\section{Clamped nuclei and the dimensional map of the two-centre problem}

\subsection{Where the assumption enters}

The dimensional map relates the levels of an electron bound to two fixed charges in an odd number $D\ge3$ of dimensions to levels in three. Here we let the nuclei of H$_2^+$ move and derive the correction of first order in their inverse mass. We use atomic units, omit spin and relativity, and take the interaction to be inversely proportional to distance in every dimension.

Each nucleus has unit charge and mass $M$. The vector $\mathbf R$ joins the nuclei. The vector $\mathbf r$ runs from their midpoint to the electron, with components $z=r\cos\theta$ along $\mathbf R$ and $\rho=r\sin\theta$ across it, so the electron--nucleus distances are $r_{1,2}=[\rho^2+(z\pm R/2)^2]^{1/2}$. With the centre of mass removed, the reduced masses belonging to $\mathbf R$ and $\mathbf r$ are $M/2$ and $2M/(2M+1)$, and
\begin{equation}
H=-\frac12\nabla_r^2-\frac1{r_1}-\frac1{r_2}+\frac1R-\frac1M\left(\nabla_R^2+\frac14\nabla_r^2\right).
\label{eq:full}
\end{equation}

Clamping the nuclei deletes the term in $1/M$. The vector $\mathbf R$ becomes a parameter, and rotations of the electron about it commute with the Hamiltonian. This permits the factorisation
\begin{equation}
\psi=\rho^{-(D-2)/2}\,u(\rho,z)\,Y_m ,
\label{eq:factor}
\end{equation}
where $Y_m$ is a spherical harmonic of degree $m\ge0$ in the $D-1$ transverse dimensions, with squared angular momentum $m(m+D-3)$. For $D=3$, $m$ is the modulus of the axial angular momentum. The power of $\rho$ adds $(D-2)(D-4)/4$ to the centrifugal coefficient, and $u$ obeys $h_\Lambda u=\varepsilon u$ with
\begin{equation}
\begin{aligned}
h_\Lambda&=T_\Lambda-\frac1{r_1}-\frac1{r_2},\qquad \Lambda=m+\frac{D-3}{2},\\
T_\Lambda&=-\frac12\left(\partial_\rho^2+\partial_z^2\right)+\frac{\Lambda^2-1/4}{2\rho^2}.
\end{aligned}
\label{eq:map}
\end{equation}
This equation, and hence the equations separated from it in spheroidal coordinates, contain $D$ and $m$ through the single number $\Lambda$. That is the map. For $D=2$ the two transverse parities $m=0,1$ give $\Lambda=-1/2,+1/2$. The $\sigma$ states ($m=0$) of $D=5$ share $\Lambda=1$ with the $\pi$ states of $D=3$.

From here on $\Lambda$ is a positive integer, and we compare two partners with the same $u$: the state $m=\Lambda$ of $D=3$ and the $\sigma$ state of $D=2\Lambda+3$. The circular state is the three-dimensional partner with nodeless $u$.

\subsection{The first-order correction}

In Eq.~\eqref{eq:full} the term $-\nabla_r^2/(4M)$ becomes $T_\Lambda/(2M)$, which respects the map. The nuclear Laplacian needs separate treatment. Extracting $R^{-(D-1)/2}$ from the wave function gives
\begin{equation}
-\nabla_R^2\;\to\;-\partial_R^2+\frac{N^2+(D-1)(D-3)/4}{R^2}.
\label{eq:nuclear}
\end{equation}
Here $\partial_R$ acts at fixed $\rho$ and $z$, and $\mathbf N=\mathbf J-\mathbf L$ is the nuclear angular momentum, the difference between the total and the electronic one. On a function of the form \eqref{eq:factor},
\begin{equation}
L^2=-\frac{1}{\sin^{D-2}\theta}\,\partial_\theta\,\sin^{D-2}\theta\;\partial_\theta+\frac{m(m+D-3)}{\sin^2\theta}.
\end{equation}
Moving the factor $(\sin\theta)^{-(D-2)/2}$ through this operator gives its action on $u$:
\begin{equation}
L^2\;\to\;\mathcal A_\Lambda-\frac{(D-2)^2}{4},\qquad
\mathcal A_\Lambda=-\partial_\theta^2+\frac{\Lambda^2-1/4}{\sin^2\theta}.
\label{eq:angular}
\end{equation}

For the $\sigma$ partner we choose zero total angular momentum, so that $N^2=L^2$. Since $(D-1)(D-3)-(D-2)^2=-1$, the numerator in Eq.~\eqref{eq:nuclear} becomes $\mathcal A_\Lambda-1/4$.

For the three-dimensional partner $N^2=J(J+1)+L^2-2\,\mathbf J\cdot\mathbf L$. Because $\mathbf N$ is perpendicular to $\mathbf R$, the axial components of $\mathbf J$ and $\mathbf L$ are equal. Thus $J\ge\Lambda$, and the axial part of $\mathbf J\cdot\mathbf L$ is $\Lambda^2$. The transverse part changes the axial angular momentum by one unit and has no diagonal element. The diagonal part of the numerator is therefore $\mathcal A_\Lambda-1/4+J(J+1)-2\Lambda^2$.

Both partners are now described by
\begin{equation}
H_\Lambda=h_\Lambda+\frac1R+\frac1M\left[-\partial_R^2+\frac{T_\Lambda}{2}+\frac{\mathcal A_\Lambda-1/4+K}{R^2}\right],
\label{eq:block}
\end{equation}
with $K=0$ for the $\sigma$ partner and $K=J(J+1)-2\Lambda^2$ in three dimensions.

Take $u$ real and normalised with the measure $d\rho\,dz$, so that $\langle u|\partial_Ru\rangle=0$. Projecting the equation for a product $\chi(R)\,u$ on $u$ gives $-\chi''/M+U\chi=E\chi$, with the potential curve
\begin{equation}
U=\varepsilon+\frac1R+\frac1M\left[\langle\partial_Ru|\partial_Ru\rangle+\frac{\langle T_\Lambda\rangle}{2}+\frac{\langle\mathcal A_\Lambda\rangle-1/4+K}{R^2}\right].
\label{eq:curve}
\end{equation}
We assume that no electronic level coupled to this one is degenerate with it. The omitted couplings, including the transverse part of $\mathbf J\cdot\mathbf L$, each carry a factor $1/M$ and then enter $U$ at second order.

Every expectation value in Eq.~\eqref{eq:curve} is common to the two partners. Their curves differ by
\begin{equation}
\Delta(R)=U_{D=3}-U_{D=2\Lambda+3}=\frac{J(J+1)-2\Lambda^2}{MR^2},
\label{eq:delta}
\end{equation}
which is the first correction to the map and requires no knowledge of $u$. For the lowest rotational state, $J=\Lambda$,
\begin{equation}
\Delta(R)=-\frac{\Lambda(\Lambda-1)}{MR^2}.
\label{eq:lowest}
\end{equation}
The correspondence between the $\sigma$ state of $D=5$ and the $\pi$ state of $D=3$ with $J=1$ thus survives at this order. For $\Lambda\ge2$ the three-dimensional curve with $J=\Lambda$ lies below its partner.

\subsection{The symmetry-breaking point}

Measure lengths in units of $\Lambda^2$, marking them with a bar, and energies in units of $\Lambda^{-2}$. Every second derivative in Eq.~\eqref{eq:block} then carries a factor $\Lambda^{-2}$. As $\Lambda\to\infty$ at fixed $\bar R$, the nodeless state settles at the minimum of the remaining potential. Using $1/\sin^2\theta=1+z^2/\rho^2$ and leaving out the nuclear repulsion, which is constant at fixed $\bar R$, this potential is
\begin{equation}
W=\frac{a}{2\bar\rho^2}-\frac1{\bar r_1}-\frac1{\bar r_2}+\frac{1+k+\bar z^2/\bar\rho^2}{M\bar R^2},\qquad a=1+\frac1{2M}.
\label{eq:W}
\end{equation}
Here $k=\lim K/\Lambda^2$ equals $0$ for the $\sigma$ partner and $-1$ for the circular state with $J=\Lambda$.

In the midplane $\bar z=0$ write $d=\bar r_1=\bar r_2$ and $s=\bar R/(2d)$, so that $\bar\rho^2=d^2(1-s^2)$. The condition $\partial W/\partial\bar\rho=0$ reads $2\bar\rho^4=ad^3$, whence
\begin{equation}
d=\frac{a}{2(1-s^2)^2},\qquad \bar R=\frac{as}{(1-s^2)^2}.
\label{eq:ring}
\end{equation}
The mixed second derivative vanishes by reflection symmetry, and the two curvatures are
\begin{equation}
\frac{\partial^2W}{\partial\bar\rho^2}=\frac{2(1+3s^2)}{d^3},\qquad
\frac{\partial^2W}{\partial\bar z^2}=\frac2{d^3}\left[1-3s^2+\frac{1-s^2}{2Mas^2}\right].
\label{eq:curvature}
\end{equation}
The distance $\bar R$ increases with $s$, while the bracket decreases. The zero of the bracket defines the critical distance $\bar R_c$, beyond which the symmetric minimum is a saddle.

For clamped nuclei the zero is at $s^2=1/3$, giving $\bar R_0=3\sqrt3/4$. At this $s$ the last term of the bracket equals $1/M$ to first order, so the zero moves by $\delta(s^2)=1/(3M)$. Equation~\eqref{eq:ring} gives $\delta\ln\bar R=\delta\ln a+\tfrac92\,\delta(s^2)$, and therefore
\begin{equation}
\bar R_c=\frac{3\sqrt3}{4}\left[1+\frac2M+O(M^{-2})\right].
\label{eq:critical}
\end{equation}
Of the relative shift, $1/(2M)$ comes from the reduced mass of the electron and $3/(2M)$ from the rotation of the axis. The shift does not involve $k$ and is the same for both partners.

At $\bar R_0$ the clamped minimum has $\bar\rho^2=27/32$, $d=9/8$ and $W=-32/27$. Evaluating the $1/M$ terms of Eq.~\eqref{eq:W} there gives
\begin{equation}
W_{\min}(\bar R_0)=-\frac{32}{27}\left[1-\frac{3+2k}{4M}+O(M^{-2})\right].
\label{eq:energy}
\end{equation}
The mass correction to the energy of the $\sigma$ partner is thus three times that of the circular state.

The plot below follows the first-order correction $\delta W_{\min}$ of both partners up to $\bar R_0$, for $\Lambda\to\infty$, with $M\,\delta W_{\min}=1/(4\bar\rho^2)+(1+k)/\bar R^2$ evaluated at the symmetric clamped minimum. The circular state keeps only the first term, which comes from the reduced mass of the electron. The $\sigma$ partner lies higher by $1/\bar R^2$, the scaled large-$\Lambda$ form of the mismatch in Eq.~\eqref{eq:lowest}, so the gap narrows as the nuclei separate.

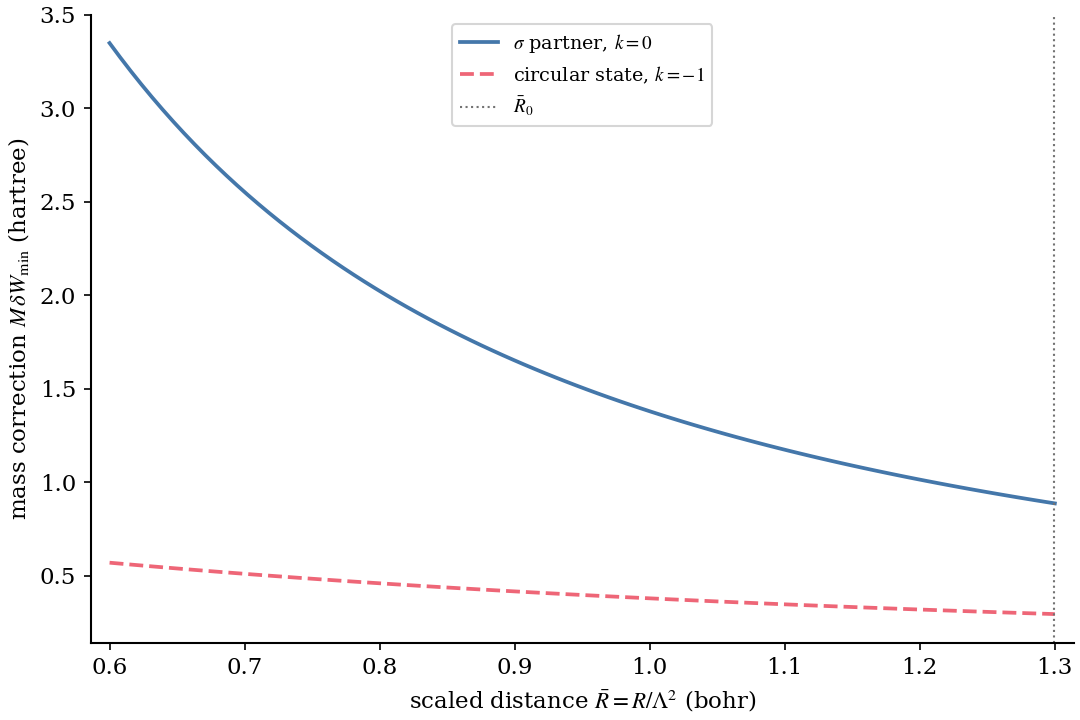

\subsection{Size for circular states of H$_2^+$}

For H$_2^+$, $M$ is the proton-to-electron mass ratio, 1836.15, and we take $\Lambda=J=m$. In the limit of large $m$, nuclear motion increases the critical distance by 0.109\,\%. At $R_0=\bar R_0m^2$ it raises the curve of the circular state by 0.0136\,\% of $|\varepsilon|$, and that of the $\sigma$ partner by 0.0408\,\%.

The table lists $R_0$, the shift $\delta R=2R_0/M$ and the clamped energy $\varepsilon=-32/(27m^2)$, all as leading terms for large $m$. The last column is Eq.~\eqref{eq:lowest} at $R_0$, namely $\Delta=-16(m-1)/(27Mm^3)$, which involves no expansion in $m$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$m$ & partner $D$ & $R_0$ (nm) & $\delta R$ (pm) & $-\varepsilon$ (meV) & $-\Delta$ (meV)\\
\hline
10 & 23 & 6.87 & 7.49 & 323 & 0.0790\\
20 & 43 & 27.5 & 30.0 & 80.6 & 0.0209\\
30 & 63 & 61.9 & 67.4 & 35.8 & 0.00943\\
\hline
\end{tabular}
\end{center}

The ratio $\Delta/\varepsilon$ tends to $1/(2M)$, or 0.0272\,\%, so the error of the map does not vanish relative to the electronic energy as $m$ grows. A second measure is the energy change per unit of $\Lambda$ at fixed $R$. By the Hellmann--Feynman theorem and Eq.~\eqref{eq:map}, $\partial\varepsilon/\partial\Lambda=\Lambda\langle\rho^{-2}\rangle$, whose leading term at $R_0$ is $32/(27m^3)$. To leading order in $m$, the mismatch $\Delta$ therefore equals the effect of lowering $\Lambda$ by $m/(2M)$. For $m$ equal to 30 this is 0.817\,\% of the step between neighbouring circular states.